Dear colleague,

A kicked system that is propagated forward and then backward can return to its starting point even though its spectral line is in the wrong place. I will show you this for the enforced time-reversal symmetry (ETRS) propagator of the Kohn–Sham equations. First I derive the general statement. Then I solve a two-site model in which the position of the line, its amplitude and the miss on return can each be compared with that statement.

## The step and its symmetry

I set $\hbar=1$ in the formulas and restore it in the numbers. An occupied orbital obeys $i\dot\psi=H\psi$, where $H$ is a Hermitian matrix in a finite basis and a smooth function of time. It may depend on time through an applied field, or through the density at the same instant (the adiabatic approximation). For a time step $\tau$ the ETRS propagator is

$$U(t+\tau,t)=e^{-i\tau H(t+\tau)/2}\,e^{-i\tau H(t)/2}. \tag{1}$$

Both factors are unitary, so the step keeps the norm. The step from $t+\tau$ back to $t$ follows by exchanging the two times, which also turns $\tau$ into $-\tau$:

$$U(t,t+\tau)=e^{+i\tau H(t)/2}\,e^{+i\tau H(t+\tau)/2}=U(t+\tau,t)^{-1}. \tag{2}$$

The last equality is the rule for the inverse of a product, and it holds whether or not the two Hamiltonians commute. I call a method with this property symmetric.

When $H$ depends on the density, Eq. (1) is implicit, because the later Hamiltonian is built from the orbitals we are trying to find. With the index $n$ for the time $n\tau$, the equation to be solved is

$$e^{+i\tau H_{n+1}/2}\,\psi_{n+1}=e^{-i\tau H_n/2}\,\psi_n. \tag{3}$$

Half a step backward from the new state has to meet half a step forward from the old one. Equation (3) is unchanged when we exchange $n$ with $n+1$ and reverse $\tau$. The self-consistent step is therefore symmetric, provided that the solution is unique and that we iterate until we have it. I call this the iterated scheme.

Symmetry restricts the order of a method. Suppose that a one-step method has order $p$, so that one step differs from the true evolution by $C\tau^{p+1}+O(\tau^{p+2})$, with $C$ a smooth function of state and time that is not identically zero. A step forward and a step back then displace the state by

$$\left[1+(-1)^{p+1}\right]C\,\tau^{p+1}+O(\tau^{p+2}).$$

For a symmetric method this displacement is zero, so $p+1$ is odd. A symmetric one-step method has even order.

## The error in the exponent

To find the order and its coefficient I write $U=e^{W}$ and expand about the middle of the step. In the expansions, $H$ and its time derivatives $H'$, $H''$, $H'''$ are taken at $t+\tau/2$. The exponents of the left and right factors in Eq. (1) are $A$ (upper sign) and $B$ (lower sign):

$$A,\,B=-\frac{i\tau}{2}\left(H\pm\frac{\tau}{2}H'+\frac{\tau^2}{8}H''\pm\dots\right).$$

The Baker–Campbell–Hausdorff formula gives $W=A+B+\tfrac12[A,B]+\dots$, with $[A,B]=\tau^3[H,H']/4+O(\tau^5)$. Its next term is $[A-B,[A,B]]/12$, which is of fifth order because $A-B$ is of second order. The later terms contain $[A,B]$ and at least two more factors of $\tau$. Hence

$$W=-i\tau H-\frac{i\tau^3}{8}H''+\frac{\tau^3}{8}[H,H']+O(\tau^5).$$

The exponent of the true evolution is the Magnus series, with integrals over the step:

$$W_{\rm true}=-i\int H(t_1)\,dt_1-\frac12\iint_{t_2<t_1}[H(t_1),H(t_2)]\,dt_2\,dt_1+\dots$$

To leading order the commutator is $(t_2-t_1)[H,H']$, and the integral of $t_2-t_1$ over the triangle is $-\tau^3/6$. The higher Magnus terms contain at least three integrations and vanish for constant $H$, so they begin beyond third order. The true evolution is itself symmetric, which makes its exponent odd in $\tau$ and removes the fourth order. We obtain

$$W_{\rm true}=-i\tau H-\frac{i\tau^3}{24}H''+\frac{\tau^3}{12}[H,H']+O(\tau^5),$$

and the error of the ETRS exponent is

$$\boxed{\,W-W_{\rm true}=-\frac{i\tau^3}{12}H''+\frac{\tau^3}{24}[H,H']+O(\tau^5).\,} \tag{4}$$

The method is of second order. Self-consistency does not alter this: a third-order error in $\psi_{n+1}$ changes $H_{n+1}$ at third order, and hence the step at fourth order.

You can read Eq. (4) as saying that the computed orbital follows a slightly different Hamiltonian, $H+\delta H$, where $-i\tau\,\delta H$ is the error of the exponent:

$$\delta H=\tau^2\left(\alpha H''+i\beta\,[H,H']\right),\qquad \alpha=\frac1{12},\quad \beta=\frac1{24}. \tag{5}$$

For a density-dependent Hamiltonian I take $H(t)$ along a smooth curve through the computed points. Evaluating its derivatives on the true trajectory instead changes $\delta H$ at order $\tau^4$.

## Two sites and a kick

The commutator in Eq. (4) vanishes for a single basis function, so the smallest model that contains both error terms has two. Take two equivalent donor sites in a semiconductor, with one localized basis function on each. Two electrons of opposite spin occupy one Kohn–Sham orbital, a normalized two-component vector $\psi$. With the Pauli matrices I define its Bloch vector $\mathbf r=(x,y,z)=\psi^\dagger\boldsymbol\sigma\psi$. The site occupations are $n_{1,2}=1\pm z$, so the dipole moment you would measure is proportional to $z$.

I take the hopping matrix element to be $-\Delta/2$ and the interaction potential on site $j$ to be $g(n_j-1)/2$, with $\Delta$ and $g$ positive. Then

$$H=-\frac{\Delta}{2}\sigma_x+\frac{g z}{2}\sigma_z. \tag{6}$$

Writing $H=\mathbf b\cdot\boldsymbol\sigma/2$ turns the Kohn–Sham equation into the precession $\dot{\mathbf r}=\mathbf b\times\mathbf r$, with $\mathbf b=(-\Delta,0,gz)$. The energy of the two electrons, $-\Delta x+gz^2/2$, is lowest at $\mathbf r=(1,0,0)$. In this ground state the Kohn–Sham gap is $\Delta$.

At $t=0$ a sudden field pulse multiplies the orbital by $e^{-i\kappa\sigma_z/2}$ and leaves it at $\mathbf r=(\cos\kappa,\sin\kappa,0)$. I work to first order in the kick strength $\kappa$, which is the linear response. Then $x=1$, and

$$\dot y=(\Delta+g)\,z,\qquad \dot z=-\Delta\,y .$$

The solution against which we will judge the propagator is

$$y=\kappa\cos\Omega t,\qquad z=-\kappa\frac{\Delta}{\Omega}\sin\Omega t,\qquad \Omega=\sqrt{\Delta(\Delta+g)}. \tag{7}$$

The spectrum has one line, which the response of the potential moves from $\Delta$ up to $\Omega$.

The model also lets us check the uniqueness that Eq. (3) requires. Let $\zeta$ be a trial value of $z$ used in the Hamiltonian of the second half step. Changing it by $\delta\zeta$ changes $\mathbf b$ by $g\,\delta\zeta$ during a time $\tau/2$, and so changes the resulting $z$ by at most $g|\tau\,\delta\zeta|/2$. For $g|\tau|<2$ the iteration is a contraction and has a unique fixed point. This argument does not use linearization, so under that condition the iterated scheme retraces its path for a kick of any strength.

## The iterated scheme in closed form

I use the abbreviations

$$\lambda=\frac g\Delta,\quad \theta=\frac{\Delta\tau}{2},\quad c=\cos\theta,\quad s=\sin\theta,\quad k=\lambda(1-c),\quad d=c-k .$$

During a half step the Hamiltonian is frozen at some value $\zeta$ of the imbalance, and the linear equations read $\dot y=\Delta(z+\lambda\zeta)$ and $\dot z=-\Delta y$. The pair $(y,\,z+\lambda\zeta)$ thus rotates through the angle $\theta$:

$$y\to cy+sz+\lambda s\,\zeta,\qquad z\to -sy+cz-k\,\zeta. \tag{8}$$

On each side of Eq. (3), $\zeta$ equals the $z$ of the state being acted on. The half step is then the matrix

$$P(\theta)=\begin{pmatrix}c&(1+\lambda)s\\-s&d\end{pmatrix},\qquad \det P=cd+(1+\lambda)s^2=1+k .$$

For the column $v=(y,z)^{T}$, Eq. (3) becomes $P(-\theta)v_{n+1}=P(\theta)v_n$. Its solution is $v_{n+1}=Mv_n$, with $M=P(-\theta)^{-1}P(\theta)$, or

$$M=\frac{1}{1+k}\begin{pmatrix}cd-(1+\lambda)s^2&2(1+\lambda)sd\\-2sc&cd-(1+\lambda)s^2\end{pmatrix}. \tag{9}$$

From its construction $M(-\theta)M(\theta)=1$, which is Eq. (2) in this model, and $\det M=1$. I restrict the step to $|\theta|<\pi/2$ and $d>0$. The diagonal element of $M$ can then be written as $\cos\varphi$, and the eigenvalues are $e^{\pm i\varphi}$, so the oscillation neither grows nor decays. Starting from $v_0=(\kappa,0)^T$, we find

$$y_n=\kappa\cos n\varphi,\qquad z_n=-\kappa\frac{\Delta}{\Omega}\,R\,\sin n\varphi,$$

$$R=\sqrt{\frac cd},\qquad \tan\frac\varphi2=\sqrt{1+\lambda}\;R\,\tan\theta. \tag{10}$$

Comparison with Eq. (7) shows that the computed line lies at $\Omega_\tau=\varphi/\tau$ and that the dipole amplitude is multiplied by $R$. Both are even functions of $\tau$, so no odd power of the step appears in either error. For $g=0$ the Hamiltonian is constant, and Eq. (10) gives $R=1$ and $\Omega_\tau=\Delta$.

For small steps, $R=1+\lambda\theta^2/4+O(\theta^4)$. Expanding the tangent and its inverse gives

$$\frac\varphi2=\sqrt{1+\lambda}\;\theta\left[1+\frac{\theta^2}{3}+\frac{\lambda\theta^2}{4}-\frac{(1+\lambda)\theta^2}{3}+O(\theta^4)\right].$$

The three corrections add up to $-\lambda\theta^2/12$. In terms of the small parameter $\epsilon=g\Delta\tau^2=4\lambda\theta^2$,

$$\frac{\Omega_\tau}{\Omega}=1-\frac{\epsilon}{48}+O(\tau^4),\qquad R=1+\frac{\epsilon}{16}+O(\tau^4). \tag{11}$$

## The same result from the general formula

Now I put the model into Eq. (5), leaving $\alpha$ and $\beta$ open for the moment. From Eq. (6) and $[\sigma_x,\sigma_z]=-2i\sigma_y$,

$$H''=\frac{g\ddot z}{2}\sigma_z,\qquad i[H,H']=-\frac{g\Delta\,\dot z}{2}\sigma_y .$$

The two error terms therefore add the components $\delta b_z=\alpha\tau^2 g\ddot z$ and $\delta b_y=-\beta\epsilon\dot z$ to the precession vector. In linear response $\delta b_z$ adds to $\dot y$ and $-\delta b_y$ adds to $\dot z$. Inserting $\ddot z=-\Omega^2z$ and $\dot z=-\Delta y$ in these corrections, we get

$$\dot y=(\Delta+g)(1-\alpha\epsilon)\,z,\qquad \dot z=-\Delta(1+\beta\epsilon)\,y .$$

The frequency is the square root of the product of the two coefficients, taken without their signs, and the amplitude of $z$ is set by the square root of their ratio. To first order in $\epsilon$,

$$\frac{\Omega_\tau}{\Omega}=1+\frac{\beta-\alpha}{2}\,\epsilon,\qquad R=1+\frac{\alpha+\beta}{2}\,\epsilon. \tag{12}$$

Matching this to Eq. (11) requires $\beta-\alpha=-1/24$ and $\alpha+\beta=1/8$. The solution is $\alpha=1/12$ and $\beta=1/24$. The position and the amplitude of the model's single line thus fix both coefficients of Eq. (4), with their signs. The term in $H''$ lowers the frequency, and the commutator undoes half of that shift.

## Extrapolating instead of iterating

Suppose that you avoid the iteration by replacing the later Hamiltonian in Eq. (1) with a linear extrapolation from the two earlier ones. With derivatives again at the middle of the step,

$$2H(t)-H(t-\tau)=H(t+\tau)-\tau^2H''+\frac{\tau^3}{2}H'''+O(\tau^4).$$

This changes $A$ by $\delta A=i\tau^3H''/2-i\tau^4H'''/4+O(\tau^5)$, and it changes $W$ by $\delta A+\tfrac12[\delta A,B]+O(\tau^5)$. The error of the extrapolated exponent is

$$W_{\rm ex}-W_{\rm true}=\frac{5i\tau^3}{12}H''+\frac{\tau^3}{24}[H,H']-\frac{i\tau^4}{4}H'''-\frac{\tau^4}{8}[H,H'']+O(\tau^5). \tag{13}$$

The leading error is still cubic, so the scheme is still of second order, now with $\alpha=-5/12$ and the same $\beta$. The extrapolated matrix is Hermitian, so the norm is still kept. The terms in $\tau^4$, however, do not change sign with the step, and on a round trip they add. The symmetry is lost because the forward step uses information from before the interval, while the backward step uses information from after it.

In the model, Eq. (12) with the new $\alpha$ predicts the relative frequency shift $11\epsilon/48$. The fourth-order terms of Eq. (13) add $\tau^3\left(H'''/4-i[H,H'']/8\right)$ to $\delta H$. The same substitutions as before turn this into an extra term $\epsilon\tau\Omega^2y/4$ in $\dot y$ and an extra term $\epsilon\tau\Omega^2z/8$ in $\dot z$. The amplitude then varies as $e^{\Gamma t}$, where $\Gamma$ is half the sum of these two diagonal coefficients. To leading order the general formula predicts

$$\frac{\Omega_{\rm ex}}{\Omega}=1+\frac{11}{48}\epsilon,\qquad \Gamma=\frac{3}{16}\,\epsilon\,\tau\,\Omega^2 . \tag{14}$$

We can check this without the series for the exponent. Apply Eq. (8) first with $\zeta=z_n$ and then with $\zeta=2z_n-z_{n-1}$. The column $(y_n,z_n,z_{n-1})^T$ is advanced by

$$X=\begin{pmatrix}\cos2\theta&(1+\lambda)\sin2\theta+\lambda s&-\lambda s\\-\sin2\theta&(1+\lambda)\cos2\theta+\lambda(c-2)&k\\0&1&0\end{pmatrix}. \tag{15}$$

Its eigenvalues $\mu$ solve the cubic

$$(1+k)\,\mu\,(\mu^2-2\mu\cos\varphi+1)=k\,(\mu+1+2c)(\mu-1)^2. \tag{16}$$

The product of the three roots is $k(1+2c)$. For small steps two roots lie near $e^{\pm i\varphi}$, so the third is close to $3\epsilon/8$ and its mode dies away. For the oscillating root I put $\mu=e^{i\varphi+\eta}$ and linearize in $\eta$. With $k=\epsilon/8+O(\tau^4)$, and dropping terms of order $\tau^5$,

$$\eta=\frac{ik}{1+k}\tan\frac\varphi2\left[1+(1+2c)e^{-i\varphi}\right]=\frac{i\epsilon\varphi}{4}+\frac{3\epsilon\varphi^2}{16}.$$

The imaginary part adds $\epsilon/4$ to the relative shift $-\epsilon/48$ of Eq. (11), which makes $11\epsilon/48$. The real part, divided by $\tau$, is the growth rate $\Gamma$. Both predictions of Eq. (14) are confirmed.

The cubic is unchanged when $\tau$ changes sign, so the oscillation grows by the same factor $|\mu|$ per step on the way back. The second-order part of $\delta H$ is the same on both legs, and its effect is undone. I define the miss $m$ as the distance in the $(y,z)$ plane between the returned state and the kicked state, divided by $\kappa$. Counting the growth of the oscillating modes over two legs of duration $T$, and leaving out the start of each leg, gives the estimate

$$m\approx e^{2\Gamma T}-1. \tag{17}$$

At fixed $T$ this estimate is of third order in the step.

## Numbers

I assume the model parameters $\Delta=$ 10 meV and $g=$ 15 meV, so the results below belong to the model and to no particular material. The line lies at $\hbar\Omega=$ 15.8 meV. We run forward for $T=$ 2.56 ps and back again, once with 256 steps of 10 fs per leg and once with 512 steps of 5 fs. For the longer step, $\epsilon=$ 0.0346 and $g\tau/2\hbar=$ 0.114. Both steps meet the conditions for uniqueness and for Eq. (10).

The extrapolated scheme needs one earlier value of $z$ at the start of each leg. I supply it by one iterated step in the direction opposite to that leg. The "model" columns come from Eq. (10), from the roots of Eq. (16) and, for the miss, from the product of the step matrices over both legs, including these starts. The "general" columns come from Eqs. (2), (12), (14) and (17).

| Quantity | 10 fs, model | 10 fs, general | 5 fs, model | 5 fs, general |
|---|---|---|---|---|
| Iterated: frequency shift (%) | −0.0718 | −0.0721 | −0.0180 | −0.0180 |
| Iterated: $R-1$ (%) | 0.218 | 0.216 | 0.0542 | 0.0541 |
| Iterated: miss (%) | 0 | 0 | 0 | 0 |
| Extrapolated: frequency shift (%) | 0.783 | 0.793 | 0.198 | 0.198 |
| Extrapolated: $\Gamma$ (1/ps) | 0.0382 | 0.0375 | 0.00471 | 0.00468 |
| Extrapolated: miss (%) | 21.6 | 21.1 | 2.44 | 2.43 |

The model and the general formulas agree to within 1 percent of the entries for the iterated scheme, and to within 5 percent for the extrapolated one. Halving the step divides the frequency shift by 3.99 with iteration and by 3.96 with extrapolation, close to the factor 4 of a second-order method. It divides the growth rate by 8.12, close to the factor 8 of a third-order term.

## What the round trip tells you

With the longer step, the iterated scheme puts the line too low by 0.0113 meV. At the turning point its oscillation lags the true one by 0.0441 rad, and the backward leg removes this lag completely. The extrapolated scheme puts the line too high by 0.124 meV and misses on return by 21.6 percent, although each of its steps is unitary. That miss measures the third-order growth and carries no direct reading of the second-order shift.

A round trip therefore tests the symmetry of the propagator, while a second step size gives a test of the position of the line. For the iterated scheme the error is even in $\tau$, so the combination $(4\Omega_{\tau/2}-\Omega_\tau)/3$ cancels the second-order term and leaves one of fourth order. With the two steps above, it reduces the magnitude of the relative frequency error from 1.80 × 10⁻⁴ for the shorter step to 8.7 × 10⁻⁷.

The model and the general formulas are compared in the figure through the magnitude of the relative frequency error as a function of the step, with $\Delta=$ 10 meV and $g=$ 15 meV held fixed. For short steps both schemes follow the predicted $\tau^2$ lines, with the extrapolated error 11 times the iterated one, and the model departs from these lines only toward the longest steps. The combination of two iterated runs, at $\tau$ and $\tau/2$, lies far below both and falls as $\tau^4$.

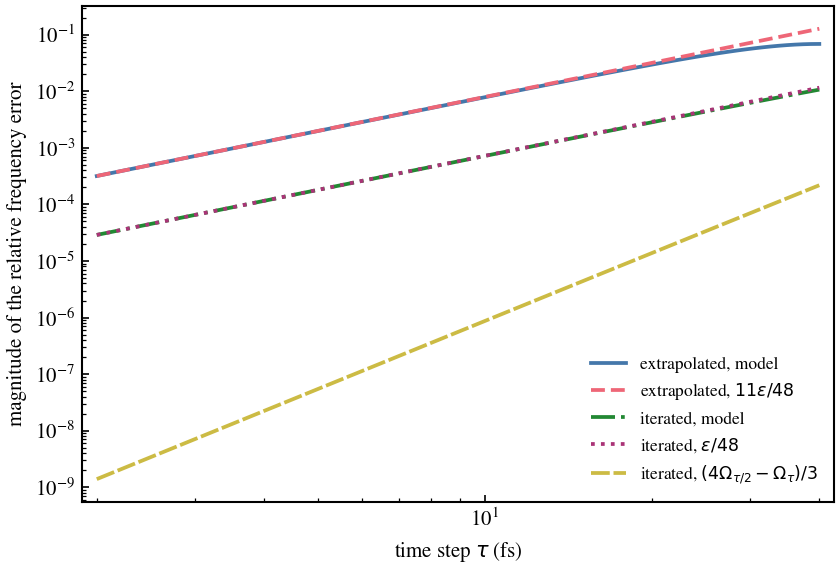

